Dear colleague,

Suppose a simulation of graphene reports one thermal conductivity for in-plane vibrations and one for flexural vibrations, and both come from the Evans homogeneous method. The method assumes a response linear in the driving field. Below I locate that assumption, derive the first term it discards, and estimate that term for a model sheet.

THE METHOD

Let r_ij = r_j − r_i, let the potential energy be a sum of atomic shares U_j, and let e_i be the kinetic energy of atom i plus U_i. The per-atom virial is

W_i = Σ_j r_ij ⊗ ∂U_j/∂r_i,

and the total heat current, in units of energy times velocity, is

J = Σ_i (e_i v_i + W_i·v_i).

The field F has the dimension of inverse length and points along x, in the plane. Each atom feels the extra force

D_i = e_i F + F·W_i − (mean of these terms over all atoms).

I take N atoms of equal mass and zero total momentum, so Σ_i v_i = 0. The mean force then does no work, and the energy H grows at the rate dH/dt = Σ_i v_i·D_i = J·F. The extra force also preserves phase-space volume: its divergence in momentum space is (1 − 1/N) F·Σ_i v_i, which vanishes.

The current splits by velocity component. The part of W_i·v_i that contains v_z is the flexural current, and everything else is the in-plane current. Each has its own conductivity, ⟨J_b⟩/(T V F), where b labels the branch. The volume V needs a convention for the sheet thickness, but it drops out of every ratio below.

WHERE LINEARITY ENTERS

Start from a canonical ensemble at temperature T with zero total momentum, and switch on F at time zero without a thermostat. Because phase-space volume is preserved and dH/dt = J F, with J now the x component, differentiating the average current and integrating by parts gives

⟨J(t)⟩ = (F / k_B T) ∫₀ᵗ ⟨J(s) J(0)⟩_F ds.

The subscript F says that J(s) evolves under the driven motion. No power of F has been dropped yet. Linear response replaces the driven motion by the undriven one. If the correlation integral converges, the long-time result is ⟨J⟩/(T V) = κ F, with the Green-Kubo conductivity

κ = (1 / k_B T² V) ∫₀^∞ ⟨J(s) J(0)⟩ ds.

To see what was lost, we need to know what the field does to a vibration during its lifetime. A steady state also needs a thermostat. The heating power J F is of order F², so the thermostat enters at the same order as the first correction and has to be kept.

WHAT THE FIELD DOES TO ONE VIBRATION

Take a scalar displacement u on a lattice with one atom per cell, mass m, and springs k(R) = k(−R) between sites separated by R. Each spring energy is shared equally by its two ends. For a plane wave exp(iq·R − iΩt), the undriven frequency ω obeys

mω² = Σ_R k(R) [1 − cos(q·R)],

and the extra force is

Σ_R (F·R) ½k(R) [1 − exp(iq·R)] u = −i m ω (F·v) u,

where v is the group velocity. The equation of motion therefore gives

Ω² = ω² + i ω F·v.

For |F·v| much less than ω, the imaginary part of Ω is F·v/2. The energy of the wave then grows at the rate F·v if it travels along the field, and decays at that rate if it travels against it. The field acts as a gain for one direction and a loss for the other. I adopt this rate for every branch of the model sheet.

THE STEADY STATE

From here on, v is the x component of a mode's group velocity, τ its relaxation time, and E its mean energy. The premises are these:

1. The modes are classical, and ωτ is much larger than 1.
2. Collisions relax each mode toward a common energy ε at the rate 1/τ, and they conserve the total energy.
3. The times τ do not depend on F.
4. The thermostat is a uniform friction force −ζp on each momentum p, which removes energy from a mode at the rate ζE when averaged over a period.
5. The thermostat holds the mean kinetic energy at its value for temperature T.

The balance for each mode is

(F v − ζ) E − (E − ε)/τ = 0, so E = ε / (1 + ζτ − F v τ).

Write M[…] for the average over all modes. Energy conservation in collisions requires M[(E − ε)/τ] = 0, and the thermostat requires M[E] = k_B T. Modes at q and −q have opposite v and equal τ, so averages of odd powers of v vanish.

To second order in F these two conditions give

ζ = F² M[v²τ],
ε/(k_B T) = 1 − F² S, with S = M[v²τ²] − M[v²τ] M[τ].

With n modes per volume, the conductivity read from the simulation is κ(F) = n M[vE]/(T F). At F → 0 it becomes n k_B M[v²τ]. This is the Green-Kubo value of the model, because a classical mode energy has variance (k_B T)² and its fluctuation decays with time τ.

At the next order, the odd part of E/ε is F³(v³τ³) − 2ζF vτ². Therefore, for branch b,

κ_b(F)/κ_b = 1 + C_b F²,
C_b = M_b[v⁴τ³]/M_b[v²τ] − 2 M[v²τ] M_b[v²τ²]/M_b[v²τ] − S.

M_b averages within the branch, and M still averages over the whole sheet. The first term is the gain acting more than once during a lifetime. The second is the thermostat friction, which shortens the life of every mode. The third is the shift of ε away from k_B T. The last two couple the branches: driving one changes the conductivity read for the other.

The expansion needs two small quantities. One is F|v|τ, the field times the mean free path. The other is ζτ, which a slow mode with a long relaxation time can make large even when its mean free path is short.

A check with a single kind of mode is instructive. Let all modes have speed c and time τ, with directions spread evenly in the plane, and let Λ = cτ. The balance can then be solved without expanding:

κ(F)/κ = 2 [√(1 + F²Λ²) − 1] / (F²Λ²) = 1 − F²Λ²/4 + …

The gain term alone would have given +3F²Λ²/4. Leaving out the thermostat would thus have reversed the sign of the correction.

THE SHEET WITH TWO BRANCHES

Two of the three displacement directions lie in the plane, so in-plane modes make up 2/3 of the total and flexural modes 1/3. I give each branch one speed c_b and one time τ_b, with evenly spread directions. The assumed values are:

In-plane: c = 12000 m/s, τ = 5 ps, so Λ = 60.0 nm.
Flexural: c = 6000 m/s, τ = 60 ps, so Λ = 360 nm.

These are parameters of a model, and the percentages that follow belong to it. Flexural modes carry 60 percent of its conductivity at vanishing field.

With ⟨cos²⟩ = 1/2 and ⟨cos⁴⟩ = 3/8, the coefficient becomes

C_b = (3/4) Λ_b² − 2gτ_b − S,

where

g = M[v²τ] = (1/2) Σ_b w_b c_b² τ_b,
S = (1/2) Σ_b w_b Λ_b² − g Σ_b w_b τ_b,

and w_b is the fraction of modes in branch b.

Take a run at F = 0.001 nm⁻¹. The field times the flexural mean free path is 0.360, and ζτ for that branch is 0.0360 to leading order. The three contributions, in percent of the conductivity of the branch, are:

Flexural: gain 9.72, friction −7.20, shift of ε −0.880; sum 1.64.
In-plane: gain 0.270, friction −0.600, shift of ε −0.880; sum −1.21.

For the flexural branch, friction cancels more than half of the gain, and the reading still comes out too high. For the in-plane branch, the two negative terms win and the reading comes out too low. Solving the mode balance numerically without expanding in F gives 1.61 percent for the flexural and −1.21 percent for the in-plane branch, so the second-order terms account for nearly all of both shifts.

The total conductivity is off by 0.500 percent to second order, less than either branch, because the two errors have opposite signs. In this model, a total that barely moves with F therefore does not show that the split is equally close to linear response.

WHAT TO ASK OF THE SIMULATION

If each branch is to stay within 1 percent of its linear value, the second-order formula asks for F no larger than

√(1 percent / C_flexural) = 7.81 × 10⁻⁴ nm⁻¹

in this model, since the flexural coefficient is the larger of the two in magnitude.

The relative deviation κ(F)/κ − 1 from the linear value is plotted against F for each branch and for the total, from the numerical solution of the mode balance, with c = 12000 m/s and τ = 5 ps held fixed for the in-plane branch and c = 6000 m/s and τ = 60 ps for the flexural one. The branches move apart in opposite directions as the field grows, while the total stays between them. The flexural reading is the first to leave the band of ±1 percent, followed by the in-plane reading and only then by the total.

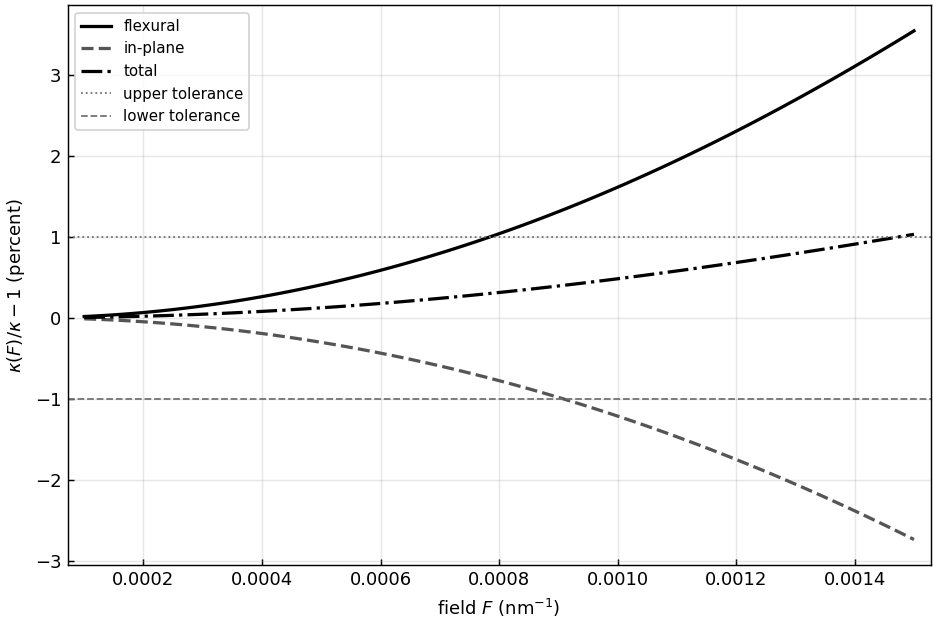

A second run at half the field removes the leading error without any knowledge of Λ or τ. Since the correction is proportional to F², the combination

[4 κ_b(F/2) − κ_b(F)] / 3

cancels it branch by branch. With the numerical solution at the field above and at half of it, the flexural value obtained this way differs from its linear limit by 0.0067 percent, before any statistical error of the runs.

So when you compare branch conductivities, ask for both branches at two fields. The difference κ_b(F) − κ_b(F/2) is (3/4) C_b F² κ_b to leading order. Its sign tells you whether the finite field has raised or lowered the reading of that branch, and four thirds of it is the amount to subtract from the value at F.

With best regards